\section*{Population splitting for a rare gate current: limits and scaling}

\subsection*{1. The estimator and its variance}

A carrier launched in the channel of a model silicon memory cell reaches the storage layer with probability $p$. With a fixed source current $I_{\rm s}$, the mean gate current is $I_{\rm g}=pI_{\rm s}$, so $I_{\rm g}$ and $p$ have estimates of equal relative variance.

Divide the climb to the injection barrier into $K$ energy stages. In each stage $N$ carriers start, and $n_i$ of them reach the next threshold; the survivors supply the starting states of the next stage. Three premises define the model: each start passes its stage with the same probability $q=p^{1/K}$, passages are independent, and $q$ does not depend on the starting state inside the stage. If a stage has no survivors, the run ends with the estimate zero. The estimator is
\begin{equation}
\hat p=\prod_{i=1}^{K}\frac{n_i}{N}.
\end{equation}

\textbf{Predict.} Does the relative variance of a product add over its factors, or multiply?

Each $n_i$ is binomial, with mean $Nq$ and variance $Nq(1-q)$. Hence
\begin{equation}
\frac{\langle (n_i/N)^2\rangle}{q^2}=1+\frac{a}{N},\qquad a=\frac{1-q}{q}=p^{-1/K}-1 .
\end{equation}
Independence multiplies these second moments. A run that ends early fits the same product, because its zero factor fixes the estimate whatever later factors would be. Therefore $\langle\hat p\rangle=p$, and the relative variance is
\begin{equation}
R=\frac{\langle\hat p^2\rangle}{p^2}-1=\left(1+\frac{a}{N}\right)^{K}-1 .
\label{exact}
\end{equation}
To first order in $1/N$ the contributions add:
\begin{equation}
V=\frac{K\left(p^{-1/K}-1\right)}{N}.
\label{lead}
\end{equation}
Direct simulation is the case $K=1$, for which both expressions give $(1-p)/(pN)$.

Two comparisons must be kept apart. At equal $N$, splitting launches $K$ times as many carriers as direct simulation. At equal budget, both methods have $M=KN$ launches, where the budget of a run that ends early is counted in full. Then
\begin{equation}
V=\frac{K^2\left(p^{-1/K}-1\right)}{M},\qquad V_{\rm direct}=\frac{1-p}{pM}.
\label{budget}
\end{equation}

\subsection*{2. Dimensional analysis}

\textbf{Predict.} The cell has a barrier energy and a temperature. How many energy ratios enter $R$?

Let $\Phi$ be the barrier energy, and let a carrier count as injected when it reaches $\Phi$. Assume that its highest energy exceeds $E$ with probability $e^{-E/\varepsilon}$, where $\varepsilon$ is the energy scale of the hot tail. Then one ratio enters:
\begin{equation}
L\equiv\ln\frac1p=\frac{\Phi}{\varepsilon},\qquad x\equiv\frac{L}{K},\qquad a=e^{x}-1 .
\end{equation}
The passage probability between thresholds separated by $\Delta$ is $e^{-\Delta/\varepsilon}$, so equal probabilities mean equal spacings $\Delta=\Phi/K$. Temperature acts on $R$ through $\varepsilon$, and thus through $p$.

For the cell at 77 K, take $p=$ 10⁻⁴ and $K=$ 4. This gives $L=$ 9.21, $x=$ 2.30 and $q=$ 0.100. With an assumed barrier of 3 eV, the model has $\varepsilon=$ 0.326 eV and a threshold spacing of 0.750 eV. The thermal energy $k_{\rm B}T$ is 6.64 meV, so $\varepsilon/(k_{\rm B}T)=$ 49.1: the tail that yields this $p$ is not a thermal tail at the lattice temperature.

\subsection*{3. Many or few carriers per stage}

\textbf{Predict.} Does the first-order formula overestimate or underestimate $R$?

Expand (\ref{exact}) at fixed $a$ and $K$:
\begin{equation}
R=V+\frac{K-1}{2K}V^2+O(N^{-3}).
\end{equation}
All terms of the binomial expansion are positive, so $V$ underestimates $R$ when $K>1$. The leading relative correction is $(K-1)a/(2N)$.

In the opposite regime, $N\ll a$ with $K\ge2$, the highest powers of $a/N$ dominate:
\begin{equation}
R=\left(\frac aN\right)^K\left[1+\frac{KN}{a}+O\!\left(\frac{N^2}{a^2}\right)\right].
\end{equation}
The two leading laws meet when $Ka/N=(a/N)^K$, or
\begin{equation}
N_\times=aK^{-1/(K-1)} .
\end{equation}
For the cell, $N_\times=$ 5.67.

\textbf{Predict.} What does splitting gain if one carrier starts each stage?

At $N=1$, equation (\ref{exact}) gives $R=1/p-1$, the variance of one direct carrier, although $K$ launches were budgeted. Direct simulation with $K$ carriers has a variance $K$ times smaller. The equal-budget crossover solves
\begin{equation}
\left(1+\frac aN\right)^K-1=\frac{1-p}{pKN}.
\end{equation}
After multiplication by $N$, the left side decreases with $N$ for $K\ge2$ and the right side is constant, so there is at most one crossing. For the cell it lies at $N=$ 1.75; splitting therefore wins from $N=2$ upward.

The plot below shows the relative variance against $N$ for the cell, with $p=$ 10⁻⁴ and $K=$ 4 held fixed and $N$ treated as continuous. The exact $R$ lies above both limiting laws, approaching $(a/N)^K$ toward small $N$ and $V$ toward large $N$. It crosses the line for direct simulation with $KN$ launches once, and falls below it at larger $N$.

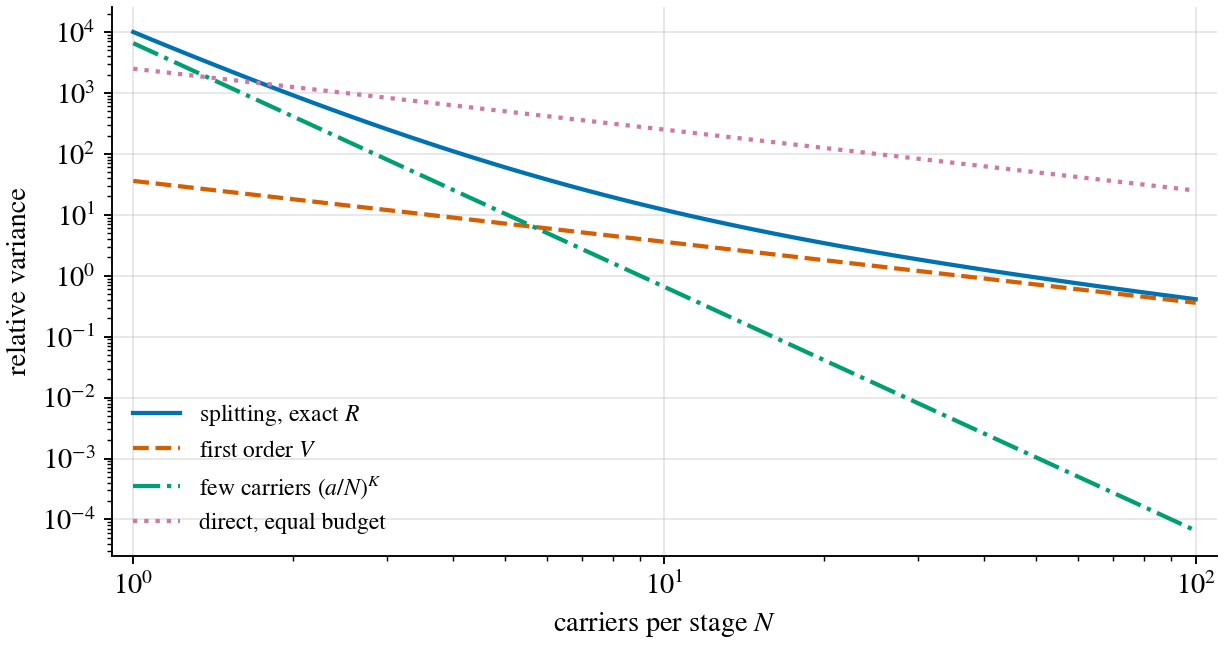

\subsection*{4. Rare or likely injection}

\textbf{Predict.} If $p$ falls by a factor of 16 and $K=4$, by what factor does $V$ grow in the limit of small $p$?

At fixed $K$ and $N$,
\begin{equation}
V=\frac{K}{N}p^{-1/K}\left(1-p^{1/K}\right),
\end{equation}
so the limiting factor is $16^{1/4}=2$, whereas the direct variance grows by 16. The local exponent follows by differentiation:
\begin{equation}
\frac{d\ln V}{d\ln(1/p)}=\frac{1}{K\left(1-p^{1/K}\right)} .
\end{equation}
It is 0.278 for the cell. At equal budget the gain over direct simulation, for $K\ge2$, is
\begin{equation}
G=\frac{1-p}{K^2p\left(p^{-1/K}-1\right)}
=\frac{p^{-(1-1/K)}}{K^2}\left[1+p^{1/K}+O(p^{2/K})\right]
\end{equation}
if $K\ge3$. For $K=2$ the bracket is exactly $1+p^{1/2}$.

At the other end set $p=1-\delta$, with $\delta\ll1$:
\begin{equation}
V=\frac1N\left[\delta+\frac12\left(1+\frac1K\right)\delta^2+O(\delta^3)\right].
\end{equation}
Direct simulation with $N$ carriers gives $[\delta+\delta^2+O(\delta^3)]/N$. The leading terms agree at equal $N$; at equal budget, splitting is therefore worse by the factor $K$ in this limit.

\textbf{Predict.} Where must the advantage change sides?

Put $u=p^{-1/K}$ and equate the two variances in (\ref{budget}). Division by $u-1$ gives
\begin{equation}
1+u+u^2+\cdots+u^{K-1}=K^2 .
\end{equation}
The left side increases with $u$, so for $K\ge2$ there is one crossover with $u>1$. Two stages give $u=3$ and $p=1/9$. Four stages give $p=$ 0.0558. To first order in $1/N$, splitting wins below this probability.

\subsection*{5. Few or many stages}

First hold $N$ fixed. For $K\gg L$,
\begin{equation}
V=\frac1N\left[L+\frac{L^2}{2K}+O(K^{-2})\right],
\end{equation}
while for $K\ll L$ the variance is $Ke^{L/K}(1-e^{-L/K})/N$. The scale that separates these regimes is $K=L$, where $V=(e-1)L/N$. The cell, with $x>1$, is on the side of few stages.

The limit of many stages can also be taken in (\ref{exact}):
\begin{equation}
\lim_{K\to\infty}R=e^{L/N}-1=p^{-1/N}-1 .
\end{equation}
Thus more stages at fixed $N$ do not drive the variance to zero.

\textbf{Predict.} Now hold the budget $M$ fixed. Should $K$ still be as large as possible?

For $K\gg L$, equation (\ref{budget}) gives $V=(KL+L^2/2+O(K^{-1}))/M$, which grows with $K$. For few stages the exponential $e^{L/K}$ makes $V$ large. To find the minimum, treat $K$ as continuous and write
\begin{equation}
V=\frac{L^2}{M}\,\frac{e^x-1}{x^2}.
\end{equation}
Its derivative with respect to $x$ has the sign of $g(x)=x-2(1-e^{-x})$. This function starts at zero, falls until $x=\ln2$, then rises without bound, so it has one positive root. Rewriting $g=0$ as $(x-2)e^{x-2}=-2e^{-2}$ gives
\begin{equation}
x_*=2+W_0(-2e^{-2}),\qquad K_*=\frac{L}{x_*},
\end{equation}
where $W_0$ is the principal Lambert function. The root is $x_*=$ 1.59, and the best stage passes a fraction 0.203 of its carriers. For the cell $K_*=$ 5.78. Since the minimum is single, the best integer is 5 or 6; direct comparison selects 6.

\begin{center}
\begin{tabular}{cccc}
$K$ & $p^{1/K}$ & $NV$ & $MV$\\ \hline
1 & 10⁻⁴ & 9999 & 9999\\
2 & 0.0100 & 198 & 396\\
4 & 0.100 & 36 & 144\\
5 & 0.158 & 26.5 & 133\\
6 & 0.215 & 21.8 & 131\\
12 & 0.464 & 13.9 & 166
\end{tabular}
\end{center}

The third column falls with $K$, while the fourth passes through its minimum. Four stages need 1.10 times the budget of six for the same first-order variance.

\subsection*{6. The four-stage cell in numbers}

Let $N=$ 1000 carriers start each stage. Equation (\ref{lead}) gives $V=$ 0.0360, and equation (\ref{exact}) gives $R=$ 0.0365. The relative standard deviation is $\sqrt R=$ 0.191. Direct simulation has relative variance 10.0 with $N$ carriers and 2.50 with the same budget of $KN$ launches. The first-order gain at equal budget is $G=$ 69.4.

\textbf{Predict.} How many launches does a relative standard deviation of 0.1 require?

Call this target $\eta$. Solving $R\le\eta^2$ gives
\begin{equation}
N\ge\frac{a}{(1+\eta^2)^{1/K}-1},\qquad N_{\rm direct}\ge\frac{1-p}{p\eta^2}.
\end{equation}
The next whole number is 3614 carriers per stage, or 14456 launches in all. Direct simulation requires 1.00 × 10⁶ launches.

\textbf{Check yourself.} Halve $\eta$ when $\eta\ll1$. Both required budgets grow by a factor of four at leading order, because both variances scale as the inverse of the number of launches; their ratio keeps the value $G$ in this limit.